\section*{Does thermionic emission out of graphene have a $T^2$ prefactor when lateral momentum is not conserved?}

\subsection*{Question}

I am modelling graphene on Ge at $T=200$~K with a low barrier. In my model the interface does not conserve lateral momentum, so every electron above a threshold energy $E_B$ leaves the sheet vertically at the same rate $1/\tau$, whatever its wave vector. The density of states is linear in energy, so I expect the energy integral to give two powers of $kT$. I therefore plan to read the barrier height from a plot of $\ln(J/T^2)$ against $1/kT$. Is the $T^2$ prefactor right? If not, how far off will my current and my barrier be?

\subsection*{Answer}

No. When the threshold lies many $kT$ above the Dirac point, the leading term of the prefactor is linear in $T$. I will first follow the $T^2$ argument to its wrong result and then repair it.

\subsubsection*{Premises}

All energies are measured from the Dirac point. The upper band is taken to be the cone $E=\hbar v q$, where $q$ is the magnitude of the wave vector measured from a valley centre. With two spins and two valleys, the number of states per area between $0$ and $E$ is $4\pi q^2/(2\pi)^2=E^2/(\pi\hbar^2v^2)$. Its derivative is the density of states,
\begin{equation}
D(E)=\frac{2E}{\pi\hbar^2v^2},\qquad E\ge 0 .
\label{eq:dos}
\end{equation}

The threshold $E_B\ge0$ stands for the Ge conduction band edge at the interface. Electrons above it escape at the rate $1/\tau$ into empty states, and electrons below it stay. The sheet is assumed to keep a Fermi--Dirac distribution $f(E)=1/[1+e^{(E-E_F)/kT}]$, with $k$ the Boltzmann constant. The parameters $E_B$, $E_F$, $v$ and $\tau$ are taken to be independent of temperature.

Let $J$ be the magnitude of the one-way current density out of the sheet, and let $e$ in prefactors denote the elementary charge. Then
\begin{equation}
J=\frac{e}{\tau}\int_{E_B}^{\infty}D(E)f(E)\,dE
 =C\int_{E_B}^{\infty}E\,f(E)\,dE,
\qquad C=\frac{2e}{\pi\tau\hbar^2v^2}.
\label{eq:start}
\end{equation}
The barrier seen from the Fermi level and two useful ratios are
\begin{equation}
\Phi=E_B-E_F,\qquad b=\frac{E_B}{kT},\qquad z=e^{-\Phi/kT}.
\end{equation}
We work with $\Phi\gg kT$, so that $z\ll1$.

\subsubsection*{The wrong attempt}

\textbf{This attempt is wrong, and so is its result.} Replace $f$ by the Boltzmann factor, call the resulting current $J_B$, and substitute $x=E/kT$:
\begin{equation}
J_B=C\,(kT)^2\,e^{E_F/kT}\int_b^{\infty}x\,e^{-x}\,dx .
\label{eq:scaled}
\end{equation}
The expected $T^2$ now stands in front. Assume that it is the whole prefactor, so that the lower limit supplies the activation factor and leaves a pure number behind:
\begin{equation}
\int_b^{\infty}x\,e^{-x}\,dx\;\overset{?}{=}\;e^{-b}\int_0^{\infty}x\,e^{-x}\,dx=e^{-b}
\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
This leads to
\begin{equation}
J_{\mathrm{w}}=C\,(kT)^2\,e^{-\Phi/kT}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsubsection*{The symptom}

Equation~\eqref{eq:wrong} has the units of a current density, so a dimensional check does not catch it. Instead, raise $E_B$ and $E_F$ by the same amount. The occupation at a given distance above the threshold is unchanged, while by Eq.~\eqref{eq:dos} there are more states at that distance. The current must rise. Yet $J_{\mathrm{w}}$ stays the same, because $\Phi$ has not changed.

The same observation gives a bound. Every escaping electron has $E\ge E_B$, so replacing the factor $E$ in Eq.~\eqref{eq:start} by $E_B$ lowers the integral:
\begin{equation}
J\ge J_{\min}=C\,E_B\int_{E_B}^{\infty}f(E)\,dE=C\,E_B\,kT\,\ln(1+z).
\label{eq:bound}
\end{equation}
The ratio $J_{\min}/J_{\mathrm{w}}=b\,\ln(1+z)/z$ tends to $b$ for small $z$. For $E_B\gg kT$ the attempt thus falls far below a lower bound on the very integral it set out to evaluate.

\subsubsection*{The faulty line}

Equation~\eqref{eq:scaled} is sound; the fault is in Eq.~\eqref{eq:fault}. Moving the lower limit to zero requires the shift $x=b+u$, and this shift acts on the factor $x$ as well as on the exponential:
\begin{equation}
\int_b^{\infty}x\,e^{-x}\,dx=e^{-b}\int_0^{\infty}(b+u)\,e^{-u}\,du=(b+1)\,e^{-b}.
\label{eq:shift}
\end{equation}
The attempt kept the $1$ and lost the $b$. That amounts to letting the density of states start from zero at the threshold, whereas it starts from zero at the Dirac point. Since $b$ is proportional to $1/T$, the lost term also cancels one of the two powers of $T$ in front of the integral.

\subsubsection*{The mended derivation}

Inserting Eq.~\eqref{eq:shift} into Eq.~\eqref{eq:scaled} gives, for $E_B\ge0$ and $E_B-E_F\gg kT$,
\begin{equation}
\boxed{\,J\simeq J_B=\frac{2e}{\pi\tau\hbar^2v^2}\;kT\,(E_B+kT)\,
\exp\!\left(-\frac{E_B-E_F}{kT}\right)}
\label{eq:right}
\end{equation}
The term $E_B\,kT$ comes from the density of states at the threshold, taken over a thermal window of width $kT$. The term $(kT)^2$ comes from the growth of the density of states across that window.

The error of the Boltzmann step can be bounded. With $y=(E-E_F)/kT$ we have $f=e^{-y}/(1+e^{-y})$, and $e^{-y}\le z$ above the threshold. Hence $f\le e^{-y}\le(1+z)f$ throughout the integral, and
\begin{equation}
J\le J_B\le(1+z)\,J .
\label{eq:boltz}
\end{equation}

The local temperature exponent of the prefactor is
\begin{equation}
p=\frac{d\ln[kT(E_B+kT)]}{d\ln T}=1+\frac{1}{1+b}.
\end{equation}
It equals 2 at $E_B=0$ and approaches 1 for $E_B\gg kT$. A low barrier $\Phi$ does not by itself restore $T^2$, because $p$ is set by $E_B$. Indeed, if $E_F\ge0$ then $E_B\ge\Phi$, and the condition $\Phi\gg kT$ already makes the linear term dominant.

\subsubsection*{Size of the error for graphene on Ge}

Take the assumed round parameters $E_B=0.20$~eV, $E_F=0.05$~eV, $v=10^{6}$~m/s and $\tau=10$~ps. The numbers that follow belong to this model and are not measured properties of the contact. The barrier $\Phi=150$~meV is low in the sense that it is less than a quarter of the Ge band gap, $0.66$~eV at $300$~K (compiled value, Wing 2021).

At $200$~K we have $kT=17.2$~meV, $\Phi/kT=8.70$ and $b=11.6$, so that $p=1.08$. By Eq.~\eqref{eq:boltz}, the Boltzmann step changes the current by at most $0.017$\,\%.

\begin{center}
\begin{tabular}{lc}
\hline
Expression & Current density (A/cm$^2$)\\
\hline
Wrong attempt, Eq.~\eqref{eq:wrong} & $0.116$\\
Lower bound, Eq.~\eqref{eq:bound} & $1.35$\\
Mended result, Eq.~\eqref{eq:right} & $1.46$\\
Numerical integration of Eq.~\eqref{eq:start} & $1.46$\\
\hline
\end{tabular}
\end{center}

\paragraph{The current.} The $T^2$ formula is too small by the factor
\begin{equation}
\frac{J_B}{J_{\mathrm{w}}}=1+b=12.6.
\end{equation}
It retains $7.93$\,\% of $J_B$, and the discarded linear term carries the other $92.1$\,\%.

\paragraph{The barrier from one current value.} Suppose $C$ is known and you solve Eq.~\eqref{eq:wrong} for the barrier, given the current $J_B$. The missing factor is then absorbed into the exponent, and you obtain $\Phi-kT\ln(1+b)=106$~meV, which is $43.7$~meV too low.

\paragraph{The barrier from your plot.} With $\beta=1/kT$, Eq.~\eqref{eq:right} reads
\begin{equation}
\ln\frac{J_B}{C(kT)^2}=\ln(1+\beta E_B)-\beta\Phi .
\end{equation}
Reading the negative slope of this curve as a barrier gives
\begin{equation}
\Phi_2=-\frac{d\ln(J_B/T^2)}{d\beta}=\Phi-kT\,\frac{b}{1+b}=134\ \text{meV},
\end{equation}
which is low by $15.9$~meV, or $10.6$\,\% of $\Phi$. The tangent at the working temperature meets $\beta=0$ at the height $\ln(1+b)-b/(1+b)$, where Eq.~\eqref{eq:wrong} predicts zero. Because $C\propto1/\tau$, the intercept yields a false escape time
\begin{equation}
\tau_2=\tau\,\frac{e^{b/(1+b)}}{1+b}=1.99\ \text{ps}
\end{equation}
in place of $10$~ps.

Plot $\ln(J/T)$ against $\beta$ instead. Its negative slope is
\begin{equation}
\Phi_1=-\frac{d\ln(J_B/T)}{d\beta}=\Phi+\frac{kT}{1+b}=151\ \text{meV}.
\end{equation}
This exceeds the model's barrier by $1.37$~meV, an error smaller than that of the $T^2$ plot by the factor $b=11.6$.

The slope $\Phi_1$ stays just above the model's barrier as the temperature rises, while $\Phi_2$ falls below it by nearly $kT$, and the barrier obtained from one current value with the $T^2$ formula falls further still. The figure shows these three readings of $J_B$ against the temperature at which they are taken, with $E_B=0.20$~eV and $E_F=0.05$~eV held fixed, so that $\Phi=150$~meV throughout.

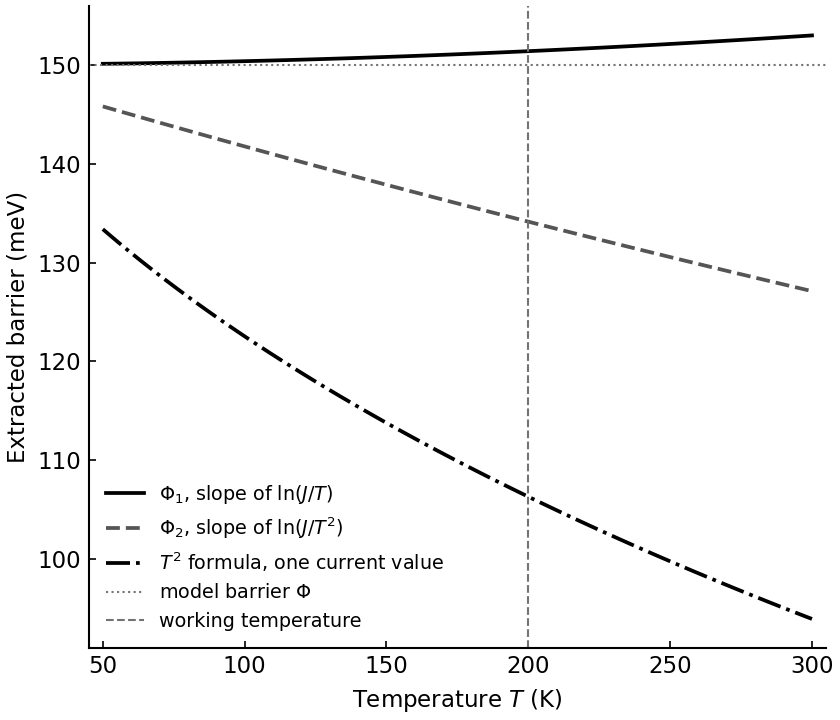

